# The effective mass that maximizes the ballistic on-current

The ballistic on-current is the product of a charge and a velocity. A light band mass raises the velocity, a heavy one gives the gate more states to fill, and the product has a maximum at a mass fixed by the insulator capacitance. The first calculation of this mass below is **wrong**: it uses the equilibrium quantum capacitance for a channel whose backward-moving states are empty. Its faulty equations carry the letter W, and its results carry the subscript w.

## Premises

The channel is a two-dimensional electron gas at zero temperature, wide enough for the transverse wave number to be treated as continuous. It has a single isotropic parabolic subband, with kinetic energy $E=\hbar^2k^2/2m$, spin degeneracy 2 and valley degeneracy $g_v$. The elementary charge is $q>0$. The symbols $Q$ and $J$ denote the magnitudes of the electron charge per unit area and of the current per unit width.

Both are evaluated at the top of the barrier between source and drain, with $x$ pointing toward the drain. Transport is ballistic, and an electron that passes the top is not reflected. States with $k_x>0$ are therefore filled from the source, and states with $k_x<0$ from the drain. We write $E_F$ for the height of the source Fermi level above the band edge at the top of the barrier, and define $k_F=\sqrt{2mE_F}/\hbar$ and $v_F=\hbar k_F/m$.

The gate couples to the top of the barrier through an insulator capacitance $C$ per unit area, which is independent of $m$ and $Q$. Source and drain have no capacitive coupling to this point, and there are no traps. The overdrive $V>0$ is measured from the gate voltage at which the band edge is aligned with the source Fermi level, where $E_F=0$ and $Q=0$. It divides into the lowering of the band edge and the drop across the insulator:

$$
V=\frac{E_F}{q}+\frac{Q}{C}. \tag{1}
$$

The drain is saturated, meaning that its voltage obeys $qV_D\ge E_F$. The drain Fermi level then lies at or below the band edge at the top of the barrier. Equation (1) gives $E_F\le qV$, so $V_D\ge V$ ensures saturation for every mass.

The electrons injected by the source occupy the half disc $k<k_F$, $-\pi/2<\theta<\pi/2$, where $\theta$ is the angle between the wave vector and the $x$ axis. Their mean velocity along the channel is

$$
\bar v=\frac{1}{\pi k_F^2/2}\int_{-\pi/2}^{\pi/2}\!d\theta\int_0^{k_F}\!k\,dk\,\frac{\hbar k}{m}\cos\theta
=\frac{4v_F}{3\pi}=\frac{4}{3\pi}\sqrt{\frac{2E_F}{m}}, \tag{2}
$$

and the current is $J=Q\bar v$. We seek its maximum over $m$ at fixed $C$, $V$ and $g_v$. A mass scale, a reduced mass variable and a current scale will serve for both calculations:

$$
m_C=\frac{\pi\hbar^2C}{g_vq^2},\qquad r=\frac{m}{m_C},\qquad
J_0=\frac{4}{3\pi}\,CV\sqrt{\frac{2qV}{m_C}}. \tag{3}
$$

## The wrong attempt

The subband has the constant density of states $g_vm/\pi\hbar^2$ per unit area and energy. Multiplying by $q^2$ gives the equilibrium quantum capacitance,

$$
C_Q=\frac{g_vq^2m}{\pi\hbar^2}=rC. \tag{4}
$$

The attempt takes this capacitance to relate the charge to the Fermi energy:

$$
Q_w=C_Q\,\frac{E_{F,w}}{q}. \tag{W1}
$$

With Eq. (1), the gate then sees $C$ and $C_Q$ in series, and

$$
E_{F,w}=\frac{qV}{1+r},\qquad Q_w=CV\,\frac{r}{1+r}. \tag{W2}
$$

Multiplying this charge by the velocity (2), evaluated at $E_{F,w}$ and $m=rm_C$, gives

$$
J_w=J_0\,\frac{r^{1/2}}{(1+r)^{3/2}}. \tag{W3}
$$

The logarithmic derivative is

$$
\frac{d\ln J_w}{dr}=\frac{1}{2r}-\frac{3}{2(1+r)}=\frac{1-2r}{2r(1+r)},
$$

which changes from positive to negative at $r=1/2$. The wrong answer is thus

$$
m_w=\frac{\pi\hbar^2C}{2g_vq^2},\qquad J_{w,\max}=\frac{2}{3\sqrt3}\,J_0. \tag{W4}
$$

## The symptom: more current than the source can supply

The Landauer formula gives the current without reference to the charge, so it provides an independent check. At kinetic energy $E$, the propagating modes have transverse wave numbers between $-k(E)$ and $k(E)$. In a channel of width $W$ these are spaced by $2\pi/W$. The number of modes per unit width, with valleys counted, is therefore

$$
M(E)=\frac{g_vk(E)}{\pi}=\frac{g_v\sqrt{2mE}}{\pi\hbar}.
$$

A filled mode with transmission probability 1 carries a current $2q/h$ per unit energy, where the factor 2 counts spin and $h=2\pi\hbar$. At zero temperature, with no return flux from the drain, the largest current that the source can deliver is

$$
J_L(E_F)=\frac{2q}{h}\int_0^{E_F}M(E)\,dE
=\frac{2g_vq\sqrt{2m}}{3\pi^2\hbar^2}\,E_F^{3/2}. \tag{5}
$$

Now express the current of the attempt through its own Fermi energy, using (W1) and (2):

$$
J_w=\frac{g_vqm\,E_{F,w}}{\pi\hbar^2}\cdot\frac{4}{3\pi}\sqrt{\frac{2E_{F,w}}{m}}
=2J_L(E_{F,w}). \tag{6}
$$

The attempt needs a mean transmission probability of 2, which is impossible.

The contradiction also shows in the terminal quantities. Since $E_F\le qV$ and $J_L$ increases with its argument, the current cannot exceed $J_L(qV)$, the value reached if the whole overdrive went into lowering the band edge. Equations (6) and (W2) give

$$
\frac{J_w}{J_L(qV)}=\frac{2}{(1+r)^{3/2}}.
$$

At the claimed optimum, $r=1/2$, this ratio is $\sqrt{32/27}$, or 1.089. The claimed peak current is larger than the current that a channel of the same mass could carry at the same overdrive with an infinite insulator capacitance.

## The faulty line

The fault is in (W1). Equation (4) is correct as the definition of an equilibrium property, but (W1) applies it to a distribution that is out of equilibrium.

To see which charge belongs there, count the two directions separately. Each half of the $k$ plane holds half the density of states. The forward half is filled up to $E_F$. The backward half is filled up to the drain Fermi level, $E_F-qV_D$, if that level lies above the band edge, and is empty otherwise. Hence

$$
Q=\frac{C_Q}{2q}\Big[E_F+\max(E_F-qV_D,\,0)\Big]. \tag{7}
$$

At $V_D=0$ the two terms are equal and Eq. (7) reduces to (W1). The occupied region is then a full disc, in which the velocities cancel in pairs and the current is zero. In saturation the second term vanishes, and the charge at a given $E_F$ is half of that in (W1).

The attempt thus combined the charge of a full disc with the mean velocity of a half disc. This amounts to placing two electrons in every forward state of given spin and valley, in violation of the Pauli principle, and it accounts for the factor 2 in Eq. (6).

## The mended derivation

In saturation the charge is that of the half disc,

$$
Q=q\,\frac{2g_v}{(2\pi)^2}\,\frac{\pi k_F^2}{2}=C_+\frac{E_F}{q},
\qquad
C_+=\frac{g_vq^2m}{2\pi\hbar^2}=\frac{C_Q}{2}=\frac{rC}{2}. \tag{8}
$$

We call $C_+$ the half-filled quantum capacitance. Inserting Eq. (8) into Eq. (1) gives $V=(E_F/q)(1+r/2)$, so that

$$
E_F=\frac{2qV}{2+r},\qquad Q=CV\,\frac{r}{2+r}. \tag{9}
$$

The velocity (2) becomes

$$
\bar v=\frac{4}{3\pi}\sqrt{\frac{2qV}{m_C}}\,\sqrt{\frac{2}{r(2+r)}},
$$

and the current is

$$
J=Q\bar v=J_0\,\frac{(2r)^{1/2}}{(2+r)^{3/2}}. \tag{10}
$$

Because Eq. (8) halves the charge at a given Fermi energy, the product $Q\bar v$ now equals $J_L(E_F)$. Every open mode has transmission probability 1, as the ballistic premise requires.

The two limits of Eq. (10) show why there is a maximum. For $r\ll1$ the Fermi energy approaches $qV$, and the current $J\simeq J_0\sqrt r/2$ grows with mass as the number of modes does. For $r\gg1$ the charge approaches $CV$, and the current $J\simeq\sqrt2\,J_0/r$ falls as $1/m$, as the velocity does. Between them,

$$
\frac{d\ln J}{dr}=\frac{1}{2r}-\frac{3}{2(2+r)}=\frac{1-r}{r(2+r)}.
$$

This derivative is positive for $r<1$ and negative for $r>1$, so $r=1$ is the global maximum:

$$
\boxed{\,m_{\mathrm{opt}}=\frac{\pi\hbar^2C}{g_vq^2}\,},\qquad C_+=\frac{C}{2}. \tag{11}
$$

At the optimum the half-filled quantum capacitance equals $C/2$, and the equilibrium quantum capacitance equals $C$. The optimal mass is proportional to $C$, inversely proportional to $g_v$, and independent of the overdrive. The peak current is

$$
J_{\max}=\frac{\sqrt2}{3\sqrt3}\,J_0
=\frac{8}{9\sqrt3\,\pi^{3/2}}\,\frac{\sqrt{g_vC}\,(qV)^{3/2}}{\hbar}. \tag{12}
$$

These results hold for one isotropic parabolic subband at zero temperature, with ballistic transport, a saturated drain, the gate relation (1), and a fixed overdrive measured from band-edge alignment.

At $r=1$, Eq. (9) gives $E_F=2qV/3$ and $Q=CV/3$. Equation (W2) gives the same two values at $r=1/2$. A check of the voltage division at the optimum therefore cannot expose the slip: both calculations set the channel capacitance equal to $C/2$, and they differ in the mass assigned to that capacitance.

## The size of the error

Replacing $g_v$ by $2g_v$ turns Eq. (8) into (W1), so the attempt solves the problem for a channel with twice as many valleys. Equations (11) and (12) then give

$$
\frac{m_w}{m_{\mathrm{opt}}}=\frac12,\qquad \frac{J_{w,\max}}{J_{\max}}=\sqrt2 .
$$

A channel built with the mass $m_w$ would carry the current (10) at $r=1/2$. This is $(6/5)^{3/2}/\sqrt2$ times the true maximum, a loss of 7.0 percent.

At a given mass, Eqs. (W2), (9) and (2) give the errors in the two factors of the current:

$$
\frac{Q_w}{Q}=\frac{2+r}{1+r},\qquad
\frac{\bar v_w}{\bar v}=\left[\frac{2+r}{2(1+r)}\right]^{1/2}.
$$

Their product is

$$
\frac{J_w}{J}=\frac{1}{\sqrt2}\left(\frac{2+r}{1+r}\right)^{3/2}. \tag{13}
$$

This ratio falls monotonically from 2 at small $r$ to $1/\sqrt2$ at large $r$. For light masses both calculations approach the same Fermi energy, and the attempt doubles the charge. For heavy masses both approach the same charge, but the attempt fits it into a full disc, whose radius is smaller than that of the half disc by a factor $\sqrt2$. The two errors cancel at $r=(2-2^{1/3})/(2^{1/3}-1)$, which is 2.85.

### A two-valley channel under hafnium oxide

Consider a model of a transition-metal dichalcogenide channel with a hafnium oxide gate insulator. For the channel we assume 2 valleys and a band mass of 0.5 $m_e$, where $m_e$ is the free-electron mass. For the insulator we assume a relative permittivity $\varepsilon_r$ of 20 and a thickness $t$ of 3 nm, with $C=\varepsilon_r\varepsilon_0/t$. All the numbers that follow belong to this model. The overdrive is 0.4 V and the drain voltage is 0.5 V, so the drain is saturated for every mass.

The insulator capacitance is 5.90 µF/cm². Treating the mass as free gives the following optima.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Optimal mass ($m_e$) | 0.0220 | 0.0441 |
| Peak current (mA/µm) | 6.89 | 4.87 |

At the mass $m_w$, the supply limit $J_L(qV)$ is 6.33 mA/µm, which the wrong peak current exceeds. The true current at that mass is 4.53 mA/µm.

At the assumed band mass, $C_Q$ is 66.9 µF/cm², $C_+$ is 33.5 µF/cm², and $r$ is 11.3. The model channel lies on the heavy side of both the optimum and the point where the errors cancel.

The band mass is varied in the figure, which shows both currents and the supply limit $J_L(qV)$ at fixed $g_v$ = 2, $C$ = 5.90 µF/cm² and $V$ = 0.4 V. The mended current stays below the limit and approaches it for light masses, whereas the attempt exceeds it there and is still above it at its own peak, $m_w$. The two currents cross at a mass of 0.126 $m_e$, beyond which the attempt gives too little current.

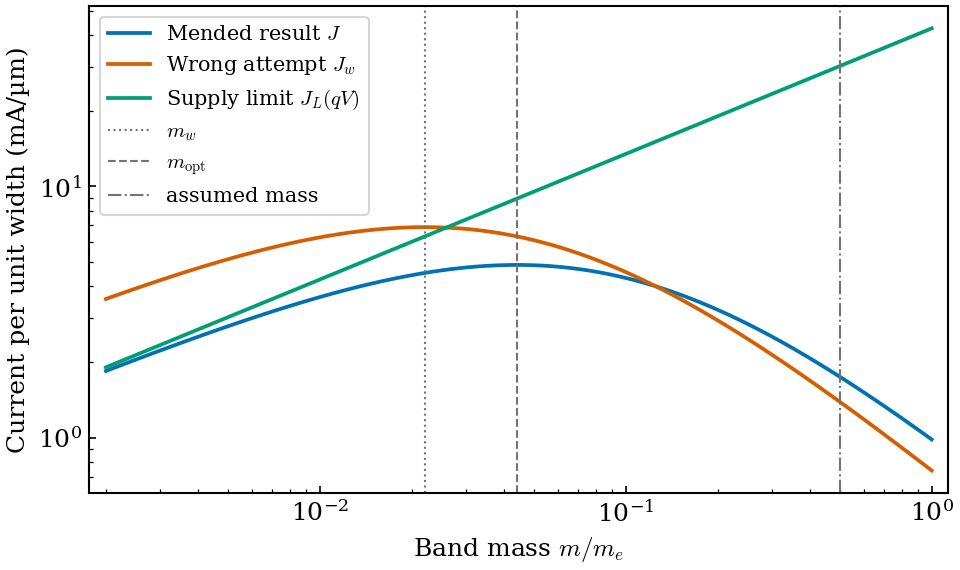

| Quantity at the assumed mass | Wrong attempt | Mended result | Ratio |
|---|---|---|---|
| Electron density $Q/q$ (cm⁻²) | 1.35 × 10¹³ | 1.25 × 10¹³ | 1.08 |
| Fermi energy (meV) | 32.4 | 60.0 | 0.541 |
| Mean velocity (cm/s) | 6.41 × 10⁶ | 8.72 × 10⁶ | 0.735 |
| Current (mA/µm) | 1.39 | 1.75 | 0.795 |

Both quantum capacitances exceed $C$, so the insulator takes most of the overdrive in either calculation, and the attempt overestimates the charge by 8.1 percent. The Fermi energy is set by the remaining part of the overdrive and comes out 46 percent too low. The velocity is consequently 26 percent too low, and the current 21 percent too low.

The attempt thus underestimates the current of the model channel while overestimating the peak. It predicts that lowering the mass to its optimum would multiply the current by 4.95, whereas the count of forward states gives a factor of 2.78.